## Response of a Z-cut quartz plate to changes of load, constraint and cut

### Isotropy about a threefold axis

Take a homogeneous, linearly elastic plate with normal $z$, uniform in-plane stress and free faces, $\sigma_3=\sigma_4=\sigma_5=0$. Voigt indices 1 to 6 stand for $xx,yy,zz,yz,xz,xy$, and shear strains are engineering strains. Define

$$p=\sigma_1+\sigma_2,\quad q=\sigma_1-\sigma_2+2i\sigma_6,\quad e=\varepsilon_1+\varepsilon_2,\quad d=\varepsilon_1-\varepsilon_2+i\varepsilon_6 .$$

The general linear membrane law is $e=Ap+\mathrm{Re}(Bq)$, $d=B'p+Dq+H\bar q$. A rotation by $\alpha$ about $z$ leaves $p$ and $e$ unchanged and multiplies $q$ and $d$ by $\exp(2i\alpha)$. If it is a symmetry, $B$ and $B'$ vanish unless $\exp(2i\alpha)=1$, and $H$ vanishes unless $\exp(4i\alpha)=1$. For $\alpha=2\pi/3$ all three vanish. Symmetry of the compliance matrix makes $D$ real, so the law is isotropic:

$$e=p/M,\qquad d=q/(2G),$$

with biaxial modulus $M$ and in-plane shear modulus $G$. A tension $\sigma$ at angle $\varphi$ to $x$ has $p=\sigma$ and $q=\sigma\exp(2i\varphi)$. The strains along and across it give Young's modulus and Poisson's ratio, both independent of $\varphi$:

$$\frac1E=\frac1{2M}+\frac1{4G},\qquad \nu=\frac{M-2G}{M+2G}.\tag{1}$$

For any crystal with compliance matrix $S$, tension along a unit vector $\mathbf n$ gives

$$1/E=t^{\mathsf T}St,\qquad t=(n_1^2,\,n_2^2,\,n_3^2,\,n_2n_3,\,n_1n_3,\,n_1n_2)^{\mathsf T}.\tag{2}$$

In the cube axes of a cubic crystal this is $s_{11}-2(s_{11}-s_{12}-s_{44}/2)J$, where $J=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2$. In a (111) plate $n_1+n_2+n_3=0$ forces $J=1/4$, so $1/E=s_{11}-(s_{11}-s_{12}-s_{44}/2)/2$ in every in-plane direction.

### The reference plate

Model Z-cut quartz as a purely elastic crystal of class 32, with the threefold axis along $z$ and a twofold axis along $x$. With $C_{66}=(C_{11}-C_{12})/2$, its stiffness is

$$C=\begin{pmatrix}C_{11}&C_{12}&C_{13}&C_{14}&0&0\\C_{12}&C_{11}&C_{13}&-C_{14}&0&0\\C_{13}&C_{13}&C_{33}&0&0&0\\C_{14}&-C_{14}&0&C_{44}&0&0\\0&0&0&0&C_{44}&C_{14}\\0&0&0&0&C_{14}&C_{66}\end{pmatrix}.$$

Free faces require

$$\varepsilon_3=-\frac{C_{13}}{C_{33}}\,e,\qquad \varepsilon_4+i\varepsilon_5=-\frac{C_{14}}{C_{44}}\,d.\tag{3}$$

Eliminating these strains yields

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}},\qquad G=C_{66}-\frac{C_{14}^2}{C_{44}}.\tag{4}$$

Thickness relaxation thus softens $M$, and transverse shear softens $G$.

Compiled values at 298 K (Xie 2023) are $C_{11}$ = 86.79, $C_{12}$ = 6.986, $C_{13}$ = 11.75, $C_{33}$ = 105.49 and $C_{44}$ = 58.32 GPa. We assume $C_{14}$ = +18 GPa, so results that depend on it belong to the model. Then $M$ = 91.2 GPa, $G$ = 34.3 GPa, $E$ = 78.3 GPa and $\nu$ = 0.141.

### Question: how does the modulus respond?

Change one thing at a time, and predict the sign and size of the effect. While isotropy holds, differentiating (1) gives, to first order,

$$\frac{\delta E}{E}=\frac{1-\nu}{2}\frac{\delta M}{M}+\frac{1+\nu}{2}\frac{\delta G}{G},\qquad \delta\nu=\frac{1-\nu^2}{2}\left(\frac{\delta M}{M}-\frac{\delta G}{G}\right).\tag{5}$$

**(a) Turn the load, or reverse the sign of $C_{14}$.** Equation (1) contains no angle and (4) is even in $C_{14}$. Neither $E$ nor $\nu$ changes.

**(b) Raise $C_{14}$ by 10 %.** The plate relaxes more by transverse shear: $\delta G=-2C_{14}\,\delta C_{14}/C_{44}$, so $\delta G/G$ = −3.24 %. Since $M$ is unchanged, $E$ falls and $\nu$ rises.

**(c) Suppress transverse shear.** Impose $\varepsilon_4=\varepsilon_5=0$ throughout, keeping $\sigma_3=0$. This constraint is invariant under rotation about $z$, so isotropy survives. Now $G$ rises to $C_{66}$, by 16.2 %, at fixed $M$. The apparent $E$ rises and $\nu$ falls.

**(d) Hold the thickness fixed.** Impose $\varepsilon_3=0$, keeping $\sigma_4=\sigma_5=0$. Isotropy again survives. Now $M$ rises to $C_{11}+C_{12}$, by 2.87 %, at fixed $G$. The apparent $E$ and $\nu$ both rise.

**(e) Tilt the cut by $\theta$ = 1° about $x$.** The normal is no longer the threefold axis. In crystal axes the load direction becomes $\mathbf n=(\cos\varphi,\ \sin\varphi\cos\theta,\ \sin\varphi\sin\theta)$. To first order in $\theta$, taken in radians, the stress gains the components $\delta\sigma_4=\sigma\theta\sin^2\varphi$ and $\delta\sigma_5=\sigma\theta\sin\varphi\cos\varphi$. By (2), $\delta(1/E)=2(\varepsilon_4\delta\sigma_4+\varepsilon_5\delta\sigma_5)/\sigma^2$, with the untilted strains (3). Inserting $d=\sigma\exp(2i\varphi)/(2G)$ gives

$$\frac{\delta E}{E}=\frac{E\,C_{14}}{G\,C_{44}}\,\theta\,\sin\varphi\,\sin3\varphi.\tag{6}$$

For positive $C_{14}\theta$ the plate stiffens at $\varphi=\pi/6$ and softens at $\varphi=\pi/2$.

The relative change $\delta E/E$ is plotted against the load angle $\varphi$ for $\theta$ = 1°, from the first-order law (6) with $C_{14}$ = +18 GPa and from the full expression (2) with $S=C^{-1}$ for both signs of $C_{14}$. The first-order curve follows the full result closely: the change is largest in size at $\varphi=\pi/2$ and switches sign near $\pi/3$ and $2\pi/3$. Reversing $C_{14}$ nearly mirrors the curve about the zero line of the untilted, isotropic plate.

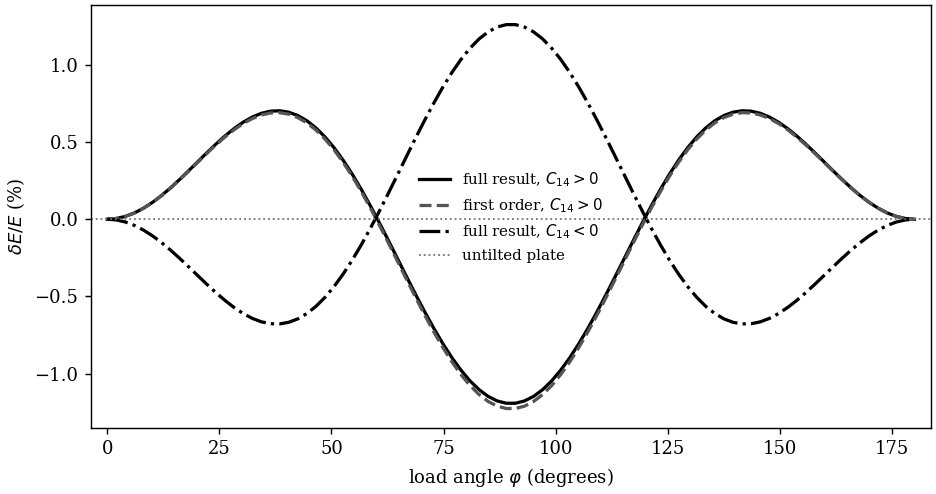

### Calculation

The predictions below use (5) and (6). The calculated values use (2) with $S=C^{-1}$, after deleting the rows and columns of $C$ that belong to constrained strains. Poisson's ratio is minus the in-plane strain across the load divided by the strain along it.

| Change | Predicted $\delta E/E$ (%) | Calculated $\delta E/E$ (%) | Calculated $\nu$ |
|---|---|---|---|
| (a) load turned or $C_{14}$ reversed | 0 | 0 | 0.141 |
| (b) $C_{14}$ raised | -1.84 | -1.97 | 0.157 |
| (c) no transverse shear | +9.22 | +8.62 | 0.066 |
| (d) fixed thickness | +1.23 | +1.21 | 0.154 |
| (e) tilt, $\varphi=\pi/6$ | +0.61 | +0.62 | 0.138 |
| (e) tilt, $\varphi=\pi/2$ | -1.23 | -1.19 | 0.145 |

Each nonzero prediction has the calculated sign and lies within a tenth of the calculated change. Constraint (c) outweighs (d) because it removes the larger fractional softening, and because $G$ carries the larger weight in (5) when $\nu>0$.

The tilt also exposes the sign of $C_{14}$, to which the membrane law of the untilted plate is blind. Equation (6) is odd in $C_{14}$, and reversing that constant turns the calculated change at $\varphi=\pi/2$ from -1.19 % into +1.26 %.